# The temperature ceiling for undercut control by cooling alone

A trench is etched through a mask opening. Ions drive the floor down, and a spontaneous chemical reaction moves the sidewall back under the mask. Cooling slows the sidewall reaction. The highest temperature at which this suffices follows from a model with two exposed cells, one on the wall and one on the floor.

## Premises and conventions

- The floor moves down at speed $V$, which does not depend on temperature. $V$ is the whole floor speed.
- An exposed sidewall moves back horizontally at speed $R(T)=R_0\,e^{-E_a/kT}$. The prefactor $R_0$ and the activation energy $E_a>0$ do not depend on temperature, depth or time.
- The sidewall carries no passivating film.
- The undercut $u$ is the horizontal recess on one side, measured directly below the mask. The depth $h$ is measured from the same level.
- The requirement is $u/h<a$, with a chosen limit $a>0$.
- $T$ is the absolute temperature of the etched surface, and $k$ is the Boltzmann constant.

The claim to be shown is

$$
\frac{u}{h}<a \iff T<T^*,\qquad T^*=\frac{E_a}{k\ln\!\left(\dfrac{R_0}{aV}\right)},\qquad\text{if } R_0>aV .
$$

If $R_0\le aV$, the requirement is met at every finite temperature, and there is no ceiling.

## The two-cell model

Divide the solid into square cells of edge $d$. At the start, a step one cell deep is already open at the mask edge. Two cells count:

1. The **wall cell** lies directly under the mask. It is removed sideways with probability $w_s\,dt$ in a short time $dt$.
2. The **floor cell** lies at the bottom of the opening. It is removed downwards with probability $w_v\,dt$.

The two removals are independent. Each removal exposes an identical cell behind the one that left, so the model again has one wall cell and one floor cell. Undercut and depth are counted from the starting step, and each front moves along its own axis.

The wall cell must cross an energy barrier, while the floor rate is fixed by the ions:

$$
w_s=w_0\,e^{-E_a/kT},\qquad w_v=\text{constant}.
$$

In a time $dt$ the mean wall advance is $d\,w_s\,dt$, and the mean floor advance is $d\,w_v\,dt$. The mean speeds are therefore

$$
R=d\,w_s,\qquad R_0=d\,w_0,\qquad V=d\,w_v .
$$

### Which cell goes first?

The wall cell goes first at time $\tau$ if it has survived until $\tau$, the floor cell has also survived until $\tau$, and the wall cell is then removed. The survival probabilities are $e^{-w_s\tau}$ and $e^{-w_v\tau}$. Summing over all $\tau$ gives the probability that the next removal is lateral:

$$
p=\int_0^\infty w_s\,e^{-(w_s+w_v)\tau}\,d\tau=\frac{w_s}{w_s+w_v}.
$$

Constant removal rates have no memory. A cell that has survived for some time has the same chance of removal in the next $dt$ as a fresh one. Every removal is therefore lateral with the same probability $p$, independently of the earlier ones.

### Undercut and depth after $n$ removals

The number $m$ of lateral removals among $n$ follows a binomial distribution with mean $np$. The remaining removals are vertical, with mean $n(1-p)$. Hence

$$
\frac{\langle u\rangle}{\langle h\rangle}=\frac{np\,d}{n(1-p)\,d}=\frac{p}{1-p}=\frac{w_s}{w_v}=\frac{R}{V}.
$$

Both $n$ and $d$ cancel. The ratio of the means is $R/V$ for every number of removals $n\ge1$ and for every cell size.

### Solving for the temperature

The requirement on the mean values reads

$$
\frac{w_0}{w_v}\,e^{-E_a/kT}<a .
$$

Divide by the positive factor $w_0/w_v$, take the logarithm and change the sign:

$$
\frac{E_a}{kT}>\ln\frac{w_0}{a\,w_v}.
$$

Two cases follow.

- **$w_0>a\,w_v$.** The right-hand side is positive. Multiplying by $T$ and dividing by the logarithm keeps the direction of the inequality:

$$
T<T^*=\frac{E_a}{k\ln\!\left(\dfrac{w_0}{a\,w_v}\right)} .
$$

- **$w_0\le a\,w_v$.** The right-hand side is zero or negative, and the left-hand side is positive. The inequality holds at every finite $T>0$.

At $T=T^*$ the ratio equals $a$. If the specification reads "at most $a$", then $T^*$ itself is allowed. If it reads "below $a$", the temperature must stay under $T^*$.

## Numbers for an assumed example

The model takes an assumed activation energy of 0.11 eV, an assumed prefactor $R_0$ of 500 nm/s, an assumed floor speed $V$ of 50 nm/s and an assumed cell edge of 0.25 nm. The limit is $a$ = 0.01. All results below belong to this model.

The cell rates are $w_0$ = 2000 s⁻¹ and $w_v$ = 200 s⁻¹. The argument of the logarithm is $R_0/(aV)$ = 1000, which exceeds 1, so a ceiling exists. Its logarithm is 6.91, and

$T^*$ = 185 K, or −88.4 °C.

The table gives the model at five temperatures. The last column is the mean undercut when the mean depth is 5000 nm.

| $T$ (K) | $R/V$ | lateral probability $p$ | undercut (nm) |
|---|---|---|---|
| 150 | 0.00201 | 0.00201 | 10.1 |
| 185 | 0.0100 | 0.00990 | 50 |
| 200 | 0.0169 | 0.0166 | 84.5 |
| 250 | 0.0606 | 0.0571 | 303 |
| 300 | 0.142 | 0.124 | 710 |

The first row meets the requirement, the second lies on the limit, and the last three violate it.

Solving $R/V<a$ for the temperature amounts to finding where the rising ratio meets the limit. The figure plots $R/V$ on a logarithmic scale against $T$, with $E_a$ = 0.11 eV, $R_0$ = 500 nm/s and $V$ = 50 nm/s held fixed. The curve crosses $a$ = 0.01 once, at $T^*$ = 185 K, and only the temperatures to the left of the crossing meet the requirement.

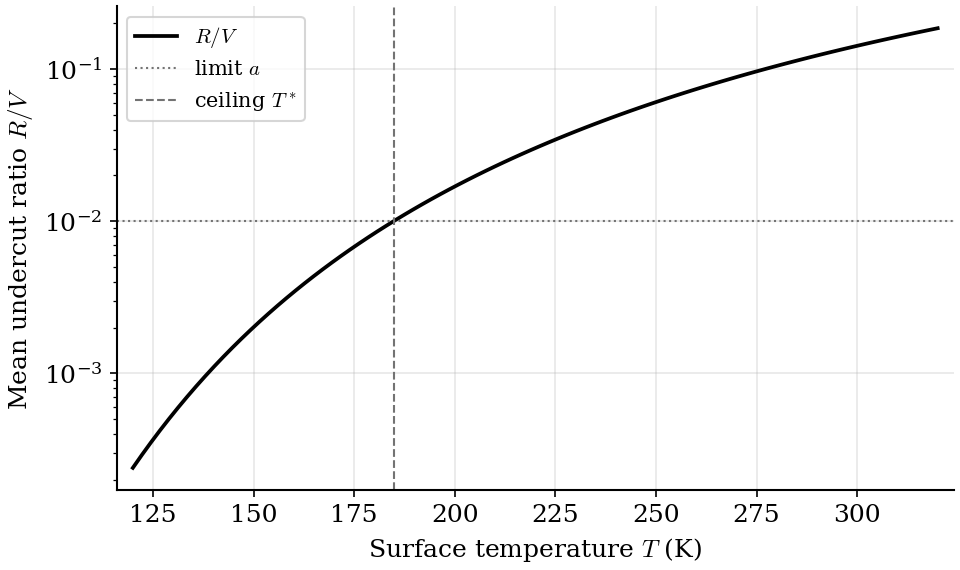

At the ceiling, the floor loses 100 cells for each wall cell lost, on average. A depth of 5000 nm takes 20000 floor removals, and 200 wall removals accompany them.

## Comparison with the general statement

The general statement concerns continuous fronts. Start at $t=0$ with a flat surface. The floor reaches the level $z$ at time $z/V$, and from then on the wall at that level recedes at speed $R$. At time $t$ the depth is $h=Vt$, and the recess at level $z$ is

$$
u(z)=R\left(t-\frac{z}{V}\right)=\frac{R}{V}\,(h-z),\qquad 0\le z\le h .
$$

The recess is largest at $z=0$, directly under the mask, where $u(0)/h=R/V$. This is the ratio found from the two cells. The two descriptions correspond as follows:

| | two cells | continuous fronts |
|---|---|---|
| lateral motion | $w_s$ removals per unit time | speed $R=d\,w_s$ |
| vertical motion | $w_v$ removals per unit time | speed $V=d\,w_v$ |
| undercut ratio | $p/(1-p)$, ratio of means | $R/V$ |
| condition for a ceiling | $w_0>a\,w_v$ | $R_0>aV$ |
| ceiling | $E_a/[k\ln(w_0/(a w_v))]$ | $E_a/[k\ln(R_0/(aV))]$ |

Since $w_0/w_v=R_0/V$, the two ceilings are identical.

The continuous description also gives the wall shape. The wall is straight, and its angle $\theta$ from the vertical obeys $\tan\theta=R/V$. At the ceiling, $\tan\theta=a$, which gives an angle of 0.573°.

## What moves the ceiling

**Floor speed.** Differentiating $T^*$ with respect to $\ln V$ gives

$$
\frac{\partial T^*}{\partial\ln V}=\frac{E_a}{k\,[\ln(R_0/(aV))]^2}=\frac{k\,T^{*2}}{E_a}.
$$

The derivative is positive, so a faster floor permits a warmer wafer. Doubling $V$ at fixed $R_0$ raises the model's ceiling from 185 K to 205 K. At $V=R_0/a$, which is 50000 nm/s here, the condition $R_0>aV$ ceases to hold and the ceiling disappears.

**Undercut limit.** The limit $a$ and the speed $V$ enter through their product. Halving $a$ therefore has the same effect on $T^*$ as halving $V$. In the model, it lowers the ceiling to 168 K.

**Spontaneous etching of the floor.** Suppose now that $V$ is the ion-driven part alone, and that the spontaneous reaction adds $R$ to the floor speed. The ratio becomes $R/(V+R)$. In the two-cell model this equals $w_s/(w_s+w_v)$, the expression previously called $p$. For $0<a<1$,

$$
\frac{R}{V+R}<a\iff R<\frac{aV}{1-a},
$$

and the ceiling changes to

$$
T^*_{\text{add}}=\frac{E_a}{k\ln\!\left(\dfrac{(1-a)R_0}{aV}\right)},\qquad (1-a)R_0>aV .
$$

The model gives 185.06 K in place of 184.79 K. The definition of $V$ must therefore accompany the formula.

**Passivation.** Suppose that a film reduces the lateral speed to $sR$, with a temperature-independent factor $0<s\le1$, and leaves $V$ unchanged. Then $sR_0$ replaces $R_0$ in the ceiling. At a given temperature the requirement becomes

$$
s<\frac{aV}{R(T)} .
$$

At 300 K the model needs $s$ below 0.0705. Cooling alone is the case $s=1$.

## Two exercises

**1. A ceiling from one test etch.** A made-up test etch at 293 K gives an undercut of 600 nm at a depth of 5000 nm. Keep the assumed $E_a$ and the limit $a$, but treat $R_0$ and $V$ as unknown. Find the ceiling for the same process.

*Solution.* Let $r_1=u_1/h_1$ be the ratio at the test temperature $T_1$. The premises give $R_0/V=r_1e^{E_a/kT_1}$. Inserting this into $1/T^*=(k/E_a)\ln[R_0/(aV)]$ yields

$$
\frac{1}{T^*}=\frac{1}{T_1}+\frac{k}{E_a}\ln\frac{r_1}{a},
$$

provided that the right-hand side is positive. Here $r_1$ = 0.120, and the ceiling is 187 K.

**2. A floor speed from a fixed temperature.** The chuck holds the etched surface at 200 K. With the assumed $R_0$ and $E_a$ of the model, which floor speed meets the limit $a$?

*Solution.* The requirement $R(T)/V<a$ gives $V>R(T)/a$. At this temperature $R$ = 0.845 nm/s, so $V$ must exceed 84.5 nm/s.